## Mobility limited by remote charge

A thin conducting sheet lies at a distance $d$ from a plane of fixed charges. The sheet screens the charges, and the distance suppresses the short-wavelength part of their field. When both effects are strong, the mobility is

$$\mu=\frac{8e\,g^2\,(k_Fd)^3}{\pi\hbar N},$$

where $N$ is the number of charges per area, $g$ the valley degeneracy and $k_F$ the Fermi wavevector measured from the valley minimum.

### Premises and conventions

1. The carriers are holes of charge $+e$, with $e>0$, confined to the plane $z=0$. Their energy, counted as positive into the band, is $E=\hbar^2k^2/2m$. There are two spin states and $g$ equal valleys. Scattering conserves spin and valley.
2. The temperature is zero, so all states with $k<k_F$ are filled. The sheet density is $p$.
3. The permittivity $\epsilon$ is the same throughout space, including both sides of the charged interface.
4. The plane $z=d$ holds $N$ point charges per area, each $+e$ or $-e$. Their positions are independent and uniformly distributed.
5. The sheet responds linearly and statically in the random-phase approximation. Scattering is treated by the golden rule and the Boltzmann equation.

The Fourier convention in the plane is $U(\mathbf q)=\int d^2r\,U(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}$. The density of states per area, counting spin and valleys, is

$$D=2g\,\frac{1}{(2\pi)^2}\,2\pi k\,\frac{dk}{dE}=\frac{gm}{\pi\hbar^2}.$$

It does not depend on energy. Hence

$$p=DE_F=\frac{gk_F^2}{2\pi},\qquad k_F=\sqrt{\frac{2\pi p}{g}} .$$

### Response of the sheet

A static potential energy $U(\mathbf q)$ induces the density $\delta p(\mathbf q)=-\Pi(q)U(\mathbf q)$, with

$$\Pi(q)=2g\int\frac{d^2k}{(2\pi)^2}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}} .$$

The integral may be split into its two terms if each is taken as a principal value. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ turns the second term into a copy of the first. With $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar^2(q^2+2kq\cos\varphi)/2m$ this gives

$$\Pi(q)=\frac{4g}{(2\pi)^2}\,\frac{2m}{\hbar^2}\int_0^{k_F}k\,dk\;\mathrm P\!\!\int_0^{2\pi}\frac{d\varphi}{q^2+2kq\cos\varphi}.$$

For $2k<q$ the angular integral is $2\pi/\bigl(q\sqrt{q^2-4k^2}\bigr)$. For $2k>q$ put $t=\tan(\varphi/2)$. The integrand becomes $2\,dt/(\alpha^2-\beta^2t^2)$, with $\alpha^2=2kq+q^2$ and $\beta^2=2kq-q^2$. Its antiderivative

$$\frac{1}{\alpha\beta}\ln\left|\frac{\alpha+\beta t}{\alpha-\beta t}\right|$$

vanishes at $t=\pm\infty$, and the logarithmic divergences on the two sides of each pole cancel. The principal value is therefore zero.

For $q\le2k_F$ the radial integral thus ends at $k=q/2$:

$$\int_0^{q/2}\frac{2\pi k\,dk}{q\sqrt{q^2-4k^2}}=\frac{2\pi}{q}\,\frac q4=\frac{\pi}{2}.$$

Inserting this value yields

$$\Pi(q)=\frac{gm}{\pi\hbar^2}=D\qquad(q\le2k_F).$$

Elastic scattering on the Fermi circle transfers wavevectors between $0$ and $2k_F$, so this constant response covers every transfer needed below.

### Screened potential of one charge

Let a charge $\eta e$, with $\eta=\pm1$, sit at height $d$ above the origin. Its potential $\phi(q,z)$ obeys

$$\left(\frac{\partial^2}{\partial z^2}-q^2\right)\phi=-\frac{\eta e}{\epsilon}\,\delta(z-d).$$

The solution that decays on both sides, and whose slope jumps by $-\eta e/\epsilon$ at $z=d$, is

$$\phi(q,z)=\frac{\eta e}{2\epsilon q}\,e^{-q|z-d|}.$$

A hole in the sheet therefore has the unscreened potential energy $U_0=\eta e^2e^{-qd}/(2\epsilon q)$. The induced density lies at $z=0$ and adds $e^2\delta p/(2\epsilon q)$. Self-consistency requires

$$U=U_0-\frac{e^2D}{2\epsilon q}\,U .$$

Define the screening wavevector

$$q_{TF}=\frac{e^2D}{2\epsilon}=\frac{gme^2}{2\pi\epsilon\hbar^2}.$$

Solving for $U$ gives

$$U(q)=\frac{\eta e^2}{2\epsilon}\,\frac{e^{-qd}}{q+q_{TF}}=\frac{\eta}{D}\,\frac{e^{-qd}}{1+q/q_{TF}} .$$

For $q\ll q_{TF}$ the potential energy tends to $\eta e^{-qd}/D$. The permittivity has then dropped out: the induced charge is fixed by the external charge, and the density of states sets the potential energy needed to induce it.

### Average over the charges

For charges at in-plane positions $\mathbf R_j$ in an area $A$, the total potential energy is

$$W(\mathbf q)=\sum_j\eta_j|U(q)|e^{-i\mathbf q\cdot\mathbf R_j}.$$

The matrix element between normalized plane waves is $W(\mathbf k'-\mathbf k)/A$. For an allowed $\mathbf q\ne0$ the average of $e^{-i\mathbf q\cdot\mathbf R_j}$ over a uniform position vanishes. Independence then removes all cross terms $i\ne j$, and the $NA$ diagonal terms remain:

$$\left\langle\left|\frac{W(\mathbf q)}{A}\right|^2\right\rangle=\frac{N}{A}\,|U(q)|^2 .$$

The signs $\eta_j$ cancel in the square. The term $\mathbf q=0$ leaves the carrier's direction unchanged and does not relax the current.

### From the Boltzmann equation to the mobility

Let a weak field $\mathcal F$ point along $x$. With the transition rate $P_{\mathbf k\mathbf k'}$, the linearized steady-state equation for the change $f_1$ of the occupation is

$$e\mathcal F v_x\frac{\partial f_0}{\partial E}=\sum_{\mathbf k'}P_{\mathbf k\mathbf k'}\,[f_1(\mathbf k')-f_1(\mathbf k)] .$$

Try $f_1=-e\mathcal F\tau(E)\,v_x\,\partial f_0/\partial E$. Elastic scattering through the angle $\theta$ gives $v_x'=v_x\cos\theta-v_y\sin\theta$. The rate is even in $\theta$, so the sine term sums to zero. The trial function solves the equation if

$$\frac1\tau=\sum_{\mathbf k'}P_{\mathbf k\mathbf k'}(1-\cos\theta).$$

At zero temperature $-\partial f_0/\partial E=\delta(E-E_F)$, and the average of $v_x^2$ over the Fermi circle is $v_F^2/2=E_F/m$. The conductivity is therefore

$$\sigma=e^2D\,\frac{E_F}{m}\,\tau=\frac{pe^2\tau}{m},\qquad \mu=\frac{\sigma}{pe}=\frac{e\tau}{m},$$

with $\tau$ taken at the Fermi energy.

### Relaxation rate

The golden rule gives

$$\frac1\tau=\frac{2\pi N}{\hbar}\int\frac{d^2k'}{(2\pi)^2}\,|U(q)|^2(1-\cos\theta)\,\delta(E_{k'}-E_F).$$

Since $k'dk'=m\,dE_{k'}/\hbar^2$, the energy integral leaves

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}d\theta\,(1-\cos\theta)\,|U(q)|^2,\qquad q=2k_F\sin\frac\theta2 .$$

The angles $\theta$ and $2\pi-\theta$ contribute equally. On $0<\theta<\pi$,

$$1-\cos\theta=\frac{q^2}{2k_F^2},\qquad d\theta=\frac{dq}{k_F\sqrt{1-q^2/4k_F^2}} .$$

Introduce $a=k_Fd$, $s=q_{TF}d$ and $x=2qd$. The angular integral becomes

$$\int_0^{2\pi}d\theta\,(1-\cos\theta)|U|^2=\frac{1}{D^2k_F^3}\int_0^{2k_F}\frac{q^2e^{-2qd}\,dq}{(1+q/q_{TF})^2\sqrt{1-q^2/4k_F^2}}=\frac{C(a,s)}{4D^2a^3},$$

with

$$C(a,s)=\frac12\int_0^{4a}\frac{x^2e^{-x}\,dx}{(1+x/2s)^2\sqrt{1-x^2/16a^2}} .$$

Inserting $1/D^2=\pi^2\hbar^4/(g^2m^2)$ gives the rate and the mobility for any $a$ and $s$ within the premises:

$$\frac1\tau=\frac{\pi\hbar N}{8g^2ma^3}\,C(a,s),\qquad \mu=\frac{8eg^2(k_Fd)^3}{\pi\hbar N}\,\frac{1}{C(a,s)} .$$

### The limit of large distance

It remains to show that $C\to1$ when $a$ and $s$ both tend to infinity. Split the integral at $x=2a$.

**Lower part.** For $x<2a$ the square root is at least $\sqrt3/2$, so the integrand is bounded by $(2/\sqrt3)x^2e^{-x}$. This bound is integrable and independent of $a$ and $s$. By the dominated convergence theorem the limit may be taken inside the integral, which gives

$$\frac12\int_0^\infty x^2e^{-x}\,dx=1 .$$

**Upper part.** For $2a<x<4a$ use $x^2\le16a^2$ and $e^{-x}\le e^{-2a}$, together with

$$\int_{2a}^{4a}\frac{dx}{\sqrt{1-x^2/16a^2}}=4a\left(\frac\pi2-\frac\pi6\right)=\frac{4\pi a}{3}.$$

This part of $C$ is at most $(32\pi/3)a^3e^{-2a}$, which tends to zero.

Hence $C\to1$, and the mobility approaches

$$\boxed{\;\mu=\frac{8e\,g^2\,(k_Fd)^3}{\pi\hbar N}\qquad(k_Fd\to\infty,\;q_{TF}d\to\infty)\;}$$

in the sense that the ratio of the two sides tends to one.

The approach in $s$ can be bounded. Let $a\to\infty$ at fixed $s$. The function $(1+y)^{-2}$ is convex for $y\ge0$ and lies above its tangent $1-2y$. With $y=x/2s$,

$$1-\frac3s=\frac12\int_0^\infty x^2e^{-x}\left(1-\frac xs\right)dx\;\le\;C(\infty,s)\;<\;1 .$$

In this case the mobility exceeds the limiting formula. The condition $s\gg3$ is sufficient for the relative difference to be small.

### Consequences

**Origin of the cube.** The factor $e^{-2qd}$ restricts $q$ to the order of $1/d$, and hence $\theta$ to the order of $1/(k_Fd)$. The width of this angular range supplies one power of $1/(k_Fd)$, and $1-\cos\theta\approx\theta^2/2$ supplies two more.

**Dependence on density.** Substituting $k_F=\sqrt{2\pi p/g}$ gives

$$\mu=16\sqrt{2\pi}\;\frac{e}{\hbar}\,\frac{g^{1/2}p^{3/2}d^3}{N}.$$

At fixed $p$ the mobility grows as $g^{1/2}$, while at fixed $k_F$ it grows as $g^2$.

**Independence of mass.** In the limit, $|U|^2$ varies as $1/m^2$, the density of final states as $m$, and $\mu/\tau$ as $1/m$. Hence $\mu$ does not depend on $m$ at fixed $k_F$.

**Charge in a layer.** Let independent charges of uniform volume density $\rho_0$ fill the region from $z=d$ to $z=d+t$. The scattering rates of thin slices add, so $N/d^3$ is replaced by

$$\rho_0\int_d^{d+t}\frac{dz}{z^3}=\frac{\rho_0}{2}\left[\frac1{d^2}-\frac1{(d+t)^2}\right].$$

For $t\to\infty$ the cubic dependence on distance turns into a quadratic one.

**A check on linear response.** One charge induces a density of magnitude

$$|\delta p(q)|=e^{-qd}\,\frac{v\Pi}{1+v\Pi}\le e^{-qd},\qquad v=\frac{e^2}{2\epsilon q},$$

because $\Pi\ge0$. For independent charges the root-mean-square density fluctuation $\delta p_{\rm rms}$ thus satisfies

$$\delta p_{\rm rms}^2\le N\int_0^\infty\frac{q\,dq}{2\pi}\,e^{-2qd}=\frac{N}{8\pi d^2}.$$

At any point of the sheet, the density induced by a single charge is at most

$$\int_0^\infty\frac{q\,dq}{2\pi}\,e^{-qd}=\frac{1}{2\pi d^2}=\frac{p}{g(k_Fd)^2}.$$

Linear response is self-consistent, in the sense that the density changes it predicts are small compared with $p$, when both this density and the root-mean-square fluctuation are small compared with $p$.

### Illustration: a germanium hole well

Consider a single-band model of a germanium hole well with $g=1$ at zero temperature. The charged interface is 25 nm from the well. The hole density is $p=$ 10¹² cm$^{-2}$, and the interface holds $N=$ 10¹² cm$^{-2}$ uncorrelated charges. The in-plane mass is assumed to be 0.1 free-electron masses. The uniform relative permittivity is set to 16.2, the compiled static value for germanium at 300 K (Ioffe Institute). The resulting mobilities belong to this model.

The two wavevectors and their products with the distance are:

| Quantity | Value |
|---|---|
| $k_F$ | 0.251 nm$^{-1}$ |
| $q_{TF}$ | 0.233 nm$^{-1}$ |
| $k_Fd$ | 6.27 |
| $q_{TF}d$ | 5.83 |

The bound on the density fluctuation is 7.98 × 10¹⁰ cm$^{-2}$, and the bound on the density induced by a single charge is 2.55 × 10¹⁰ cm$^{-2}$. Both are less than a tenth of $p$, so the linear treatment is self-consistent here.

The limiting formula gives

$\mu=$ 9.52 × 10⁵ cm$^2$/(V s).

At this distance $q_{TF}d$ is finite, and the integral gives $C=$ 0.662. Dividing by it yields the mobility of the model with its finite screening and full angular integral:

$\mu=$ 1.44 × 10⁶ cm$^2$/(V s).

The limiting formula thus lies 33.8 percent below the full model value.

Setting $C=1$ turns the full mobility into the limiting formula, and the plot tests this step by showing $C$, the ratio of the limiting formula to the model mobility, against $d$ at fixed $p=$ 10¹² cm$^{-2}$, a mass of 0.1 free-electron masses and a relative permittivity of 16.2. With complete screening ($s\to\infty$) the ratio soon settles at 1 from above, whereas with the finite $q_{TF}$ of the well it rises towards 1 only slowly from below. Over most of this range, the error of the limiting formula therefore comes mainly from the finite screening.

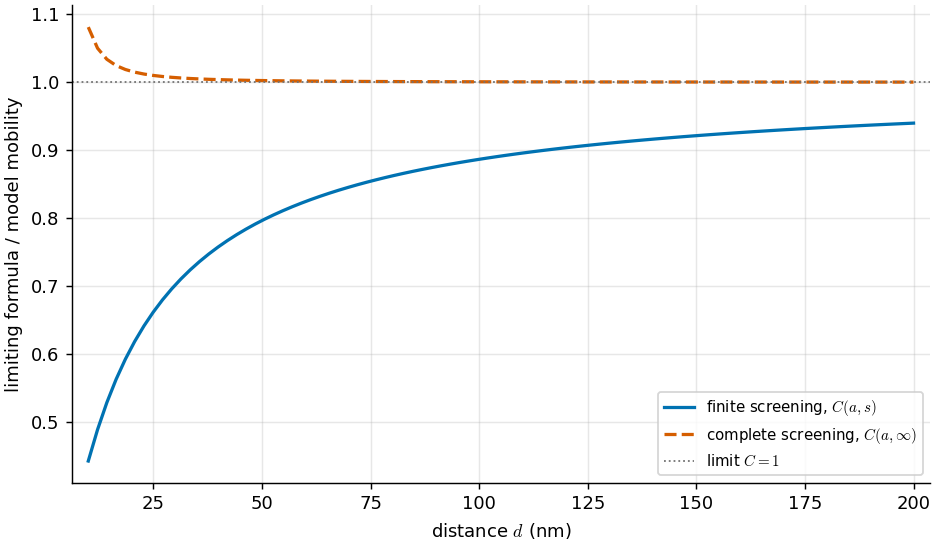

